# How long does a thick Bragg reflector ring after a femtosecond X-ray pulse?

## Question

I want to know what symmetric Bragg reflection from a thick perfect crystal does to an X-ray pulse of 1 fs duration. As a stand-in for Si 111 at the photon energy $\hbar\omega_B$ = 8 keV, I take a non-absorbing half-space with an assumed plane spacing $d$ = 0.31 nm and an assumed Fourier component of the susceptibility $|\chi_h|$ = 8 × 10⁻⁶. The polarisation is $\sigma$, so the polarisation factor is $C=1$. Bragg's law gives the glancing angle $\theta$ = 14.5°.

In terms of the deviation parameter $\eta$, Darwin's amplitude reflectivity is

$$r=\eta-\sqrt{\eta^2-1}. \tag{1}$$

It has $|r|=1$ on the stop band $-1\le\eta\le1$, whose width in photon energy is

$$\Delta E=\hbar\omega_B\,\frac{|C\chi_h|}{\sin^2\theta}, \tag{2}$$

or 1.02 eV in my model. How do I turn this into an impulse response? When does that response first pass through zero, and how fast does it die away?

## Answer

The impulse response is proportional to $J_1(\Omega t)/t$, where $J_1$ is the Bessel function of first order and $\Omega$ is **half** the width of the stop band, expressed as an **angular** frequency. The numbers below belong to your model crystal, with its assumed $d$ and $|\chi_h|$, and are not data for silicon.

### Premises and conventions

The crystal fills $z>0$ and has the susceptibility

$$\chi(z)=\chi_0-2|\chi_h|\cos Kz,\qquad K=\frac{2\pi}{d}, \tag{3}$$

with $\chi_0$ and $|\chi_h|$ real and independent of frequency. The phase of the cosine fixes where the surface cuts the planes. Fields vary as $e^{-i\omega t}$, each frequency component is a plane wave arriving at the same angle $\theta$, and incident and reflected fields are compared at one point of the surface. With $k_0=\omega_B/c$, Bragg's law reads $K=2k_0\sin\theta$.

We work in two-beam theory, under the premises $|\chi_0|,|\chi_h|\ll\sin^2\theta$ and $|\omega-\omega_B|\ll\omega_B$. In the model, $|\chi_h|/\sin^2\theta$ = 1.28 × 10⁻⁴.

Let $\omega_c$ be the centre of the stop band and $\nu=\omega-\omega_c$ the detuning. With the carrier $e^{-i\omega_ct}$ removed, the incident envelope $a(t)$ and the reflected envelope $b(t)$ are related by

$$b(t)=\int_{-\infty}^{\infty}G(t')\,a(t-t')\,dt',\qquad G(t)=\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\,r\,e^{-i\nu t}. \tag{4}$$

Both the wrong attempt and the mended derivation use the following transform, proved further down, in which $\Theta$ is the unit step:

$$\int_{-\infty}^{\infty}\frac{d\eta}{2\pi}\,r(\eta)\,e^{-i\eta x}=-i\,\Theta(x)\,\frac{J_1(x)}{x}. \tag{5}$$

### A wrong attempt

**This attempt is wrong, and so are its three equations, labelled W.**

The parameter $\eta$ is linear in the detuning and vanishes at the centre of the band. The band has the width $\Delta E$, so we measure the detuning in units of that width:

$$\eta=\frac{\nu}{W},\qquad W=\frac{\Delta E}{\hbar}. \tag{W1}$$

This makes $W$ = 1.56 rad/fs. Putting $d\nu=W\,d\eta$ and $x=Wt$ into (4) and using (5) gives

$$G_W(t)=-i\,\Theta(t)\,\frac{J_1(Wt)}{t}. \tag{W2}$$

The first positive zero of $J_1$ is $j_{1,1}$ = 3.832, so the response would first vanish at

$$t_W=\frac{j_{1,1}\,\hbar}{\Delta E}. \tag{W3}$$

The attempt ends with the wrong answer $t_W$ = 2.46 fs.

### The symptom

The function (W2) vanishes for $t<0$, as causality requires. Since $\int_0^\infty J_1(x)\,dx/x=1$, its area is $-i$, which agrees with (1) at the band centre when the root is taken as $+i$. Both checks are passed for any positive $W$, so neither tests the time scale.

**The leading edge is twice too high.** The start of the response can be found without (1). In the first Born approximation, one period of the lattice reflects the amplitude

$$\rho=\frac{ik_0}{2\sin\theta}\int_0^d\chi(z)\,e^{iKz}\,dz=-\frac{i\pi|\chi_h|}{2\sin^2\theta},$$

where $k_0d=\pi/\sin\theta$ has been used. The echo from each period lags behind that from the period above it by

$$t_d=\frac{2d\sin\theta}{c}=\frac{2\pi}{\omega_B}.$$

The singly scattered response is therefore the amplitude $\rho$ per time $t_d$. A path with three or more reflections involves further sums over depths, each confined to a layer whose thickness shrinks with $t$, so such paths drop out of the envelope as $t\to0^+$. Hence

$$G(0^+)=\frac{\rho}{t_d}=-\frac{i\,\omega_B|\chi_h|}{4\sin^2\theta}=-\frac{i\,\Delta E}{4\hbar}. \tag{6}$$

In the model, $|\rho|$ = 2.01 × 10⁻⁴ and $t_d$ = 5.17 × 10⁻⁴ fs, which gives $|G(0^+)|$ = 0.389 fs⁻¹. But $J_1(x)\to x/2$ for small $x$, so (W2) starts at $W/2=\Delta E/2\hbar$, or 0.778 fs⁻¹. The attempt has the top planes scattering twice the amplitude, and four times the intensity, that their susceptibility allows.

**The integrated intensity is twice too large.** The plateau of $|r|^2$ has area 2 on the $\eta$ axis. With $|\eta|=\cosh u$, each wing adds $\int_0^\infty e^{-2u}\sinh u\,du=1/3$. The whole area is thus $4/3$ of the plateau's, or $\tfrac43\Delta E$ on the axis of photon energy. Parseval's theorem then demands

$$\int_{-\infty}^{\infty}|G|^2dt=\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\,|r|^2=\frac{2\,\Delta E}{3\pi\hbar}. \tag{7}$$

The Weber–Schafheitlin integral $\int_0^\infty J_1^2(x)\,dx/x^2=4/3\pi$ gives instead $4W/3\pi=4\Delta E/3\pi\hbar$ for (W2).

### The faulty line

The fault is in (W1). Across the stop band $\eta$ runs from $-1$ to $+1$, so $\Delta E$ corresponds to **two** units of $\eta$. Line (W1) assigns it one unit, which puts the band edges at $\hbar\nu=\pm\Delta E$ instead of $\pm\Delta E/2$.

At $\hbar\nu=\Delta E$, for example, the attempt claims total reflection. That detuning really has $\eta=2$, where the reflectivity is $(2-\sqrt3)^2$ = 0.0718. The steps after (W1) correctly transform a Darwin curve that is twice too wide.

### The mended derivation

**The frequency scale.** Let $y$ run along the surface in the plane of incidence, and put $k=\omega/c$. For $\sigma$ polarisation the field $U(z)\,e^{iky\cos\theta}$ obeys

$$U''+k^2\left[\sin^2\theta+\chi(z)\right]U=0.$$

Write $U=A(z)\,e^{iKz/2}+B(z)\,e^{-iKz/2}$, with $A$ and $B$ slowly varying over one period. The two-beam approximation drops $A''$, $B''$ and the harmonics $e^{\pm3iKz/2}$, and it identifies $A(0)$ and $B(0)$ with the incident and reflected amplitudes. To first order in $\omega-\omega_B$,

$$k^2\sin^2\theta-\frac{K^2}{4}=2k_0^2\sin^2\theta\;\frac{\omega-\omega_B}{\omega_B}.$$

Set $k=k_0$ in the terms containing $\chi$, collect the coefficients of $e^{\pm iKz/2}$ and divide by $k_0^2|\chi_h|$:

$$i\Lambda A'+\eta A-B=0,\qquad -i\Lambda B'+\eta B-A=0, \tag{8}$$

$$\Lambda=\frac{2\sin\theta}{k_0|\chi_h|},\qquad \eta=\frac{1}{|\chi_h|}\left(2\sin^2\theta\;\frac{\omega-\omega_B}{\omega_B}+\chi_0\right).$$

For $\pi$ polarisation the coupling of the two beams is multiplied by the scalar product $C=\cos2\theta$ of their polarisation vectors. This replaces $|\chi_h|$ by $|C\chi_h|$ and multiplies $r$ by the sign of $C$. The line that replaces (W1) is therefore

$$\eta=\frac{\nu}{\Omega},\qquad \boxed{\Omega=\frac{\omega_B|C\chi_h|}{2\sin^2\theta}=\frac{\Delta E}{2\hbar}} \tag{9}$$

with $\omega_c=\omega_B\left(1-\chi_0/(2\sin^2\theta)\right)$. The mean susceptibility $\chi_0$ shifts the carrier and does not enter $\Omega$.

**The branch of the root.** Solutions of (8) proportional to $e^{iqz/\Lambda}$ satisfy $qA=\eta A-B$ and $qB=A-\eta B$. These give $q^2=\eta^2-1$ and $r=B/A=\eta-q$, which is (1).

A field switched on gradually from the remote past has $\operatorname{Im}\eta>0$, and it must decay with depth, so $\operatorname{Im}q>0$ there. This selects $q=\sqrt{\eta-1}\,\sqrt{\eta+1}$ with principal roots, and real frequencies are approached from above. The function $r=1/(\eta+q)$ is then analytic off the cut $-1\le\eta\le1$ and tends to $1/2\eta$ at large $|\eta|$. At the band centre $q=i$, so $\Lambda$ is the depth at which the amplitude has fallen by the factor $e$; in the model it is 1.54 µm.

**The transform.** For $x<0$, Jordan's lemma lets us close the contour of (5) in the upper half-plane. It encloses no singularity, and the integral vanishes.

For $x>0$ we close it below and shrink it clockwise onto the cut. Just above the cut $q=+i\sqrt{1-\eta^2}$, and just below it $q=-i\sqrt{1-\eta^2}$. The value of $r$ above minus its value below is $-2i\sqrt{1-\eta^2}$, so the integral becomes

$$-\frac{i}{\pi}\int_{-1}^{1}\sqrt{1-\eta^2}\;e^{-i\eta x}\,d\eta=-i\,\frac{J_1(x)}{x}$$

by Poisson's integral for the Bessel function. This proves (5). With $x=\Omega t$ and $d\nu=\Omega\,d\eta$,

$$\boxed{G(t)=-i\,\Theta(t)\,\frac{J_1(\Omega t)}{t}} \tag{10}$$

The leading edge is now $-i\Omega/2=-i\Delta E/4\hbar$, in agreement with (6). The integrated intensity is $4\Omega/3\pi=2\Delta E/3\pi\hbar$, in agreement with (7).

**First zero and tail.** The first zero lies at $t_1=j_{1,1}/\Omega$. In the model, $\Omega$ = 0.778 rad/fs and $t_1$ = **4.92 fs**. For $\Omega t\gg1$, the asymptotic form of $J_1$ gives

$$|G(t)|^2\simeq\frac{2}{\pi\Omega t^3}\cos^2\!\left(\Omega t-\frac{3\pi}{4}\right). \tag{11}$$

The intensity thus rings under an envelope falling as $t^{-3}$, with zeros whose spacing tends to $\pi/\Omega$ = 4.04 fs.

### The size of the error

Using $\kappa\Omega$ in place of $\Omega$ turns $G(t)$ into $\kappa G(\kappa t)$. The times of all zeros and the envelope (11) are divided by $\kappa$, the initial intensity is multiplied by $\kappa^2$, and the integrated intensity is multiplied by $\kappa$. The exponent $-3$ is unchanged, so it cannot reveal the slip.

The attempt has $\kappa=2$ and puts the first zero 2.46 fs too early. At that moment the correct $|G|^2$ still has 37% of its initial value.

The correct response starts at the Born value of 0.389 fs⁻¹, first crosses zero at $t_1$ = 4.92 fs and then rings with shrinking amplitude, while the attempt starts twice as high and runs through the same oscillations in half the time. The curves show the real amplitude $iG(t)$ from (10) and from (W2), both for the model crystal with $\Delta E$ = 1.02 eV.

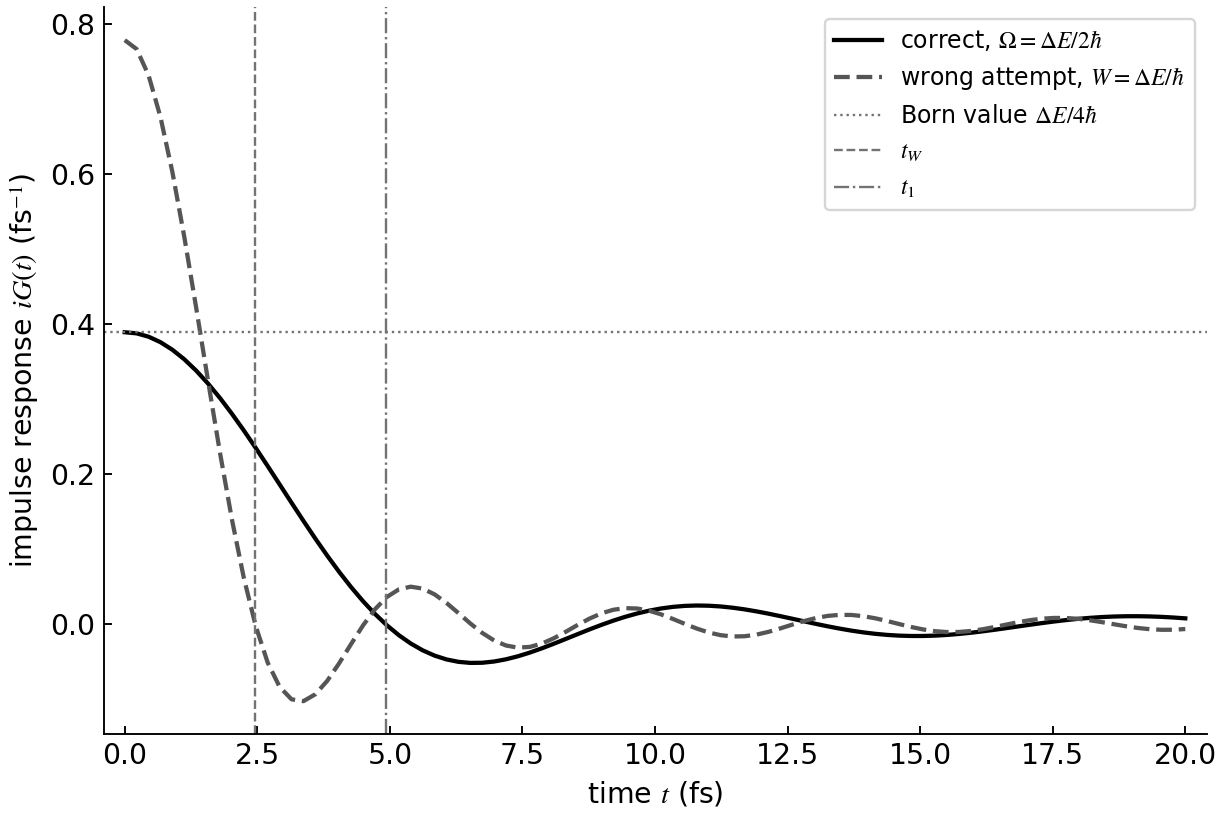

Putting a frequency in place of the angular frequency is an error of the same form. The half width in cycles per unit time is $\Omega/2\pi$, so inserting it in $J_1$ gives $\kappa=1/(2\pi)$ and stretches the response by $2\pi$. Making both slips, by taking $\Delta E$ over Planck's constant $2\pi\hbar$, gives $\kappa=1/\pi$. The test (6) exposes each of them, because the leading edge is proportional to $\kappa$.

For your pulse, take a Gaussian $a(t)=e^{-t^2/2T^2}$ with its carrier at $\omega_c$. Its intensity has the full width at half maximum $\tau=2T\sqrt{\ln2}$ = 1 fs. Its spectral intensity is proportional to $e^{-\nu^2T^2}$, with a full width at half maximum of $4\hbar\ln2/\tau$ = 1.82 eV in photon energy, or 1.78 times $\Delta E$. With $s=\kappa\Omega T$, equation (4) gives the reflected envelope, and Parseval's theorem gives the reflected fraction $F$ of the pulse energy:

$$b(t)=-i\int_0^\infty\frac{J_1(x)}{x}\exp\!\left[-\frac{(\kappa\Omega t-x)^2}{2s^2}\right]dx,$$

$$F=\frac{s}{\sqrt\pi}\int_{-\infty}^{\infty}|r(\eta)|^2\,e^{-s^2\eta^2}\,d\eta.$$

Numerical evaluation gives the table, in which the zero of $b$ is timed from the peak of the incident pulse.

| Scale used | $\kappa$ | First zero of $G$ (fs) | First zero of $b$ (fs) | $F$ |
|---|---|---|---|---|
| Half width, angular frequency (correct) | $1$ | 4.92 | 5.04 | 0.572 |
| Full width, angular frequency (the attempt) | $2$ | 2.46 | 2.70 | 0.867 |
| Half width, frequency (wrong) | $1/(2\pi)$ | 30.9 | 31.0 | 0.109 |
| Full width, frequency (wrong) | $1/\pi$ | 15.5 | 15.5 | 0.212 |

Doubling $s$ doubles the prefactor of $F$ but narrows the Gaussian under the integral, so for a Gaussian pulse centred on the stop band the error in reflected energy is less than the factor of two found for an impulse. For the 1 fs pulse on the model crystal, the attempt overstates the reflected energy by 52% and places the first dark instant of the reflected pulse at 2.70 fs, when it belongs at 5.04 fs.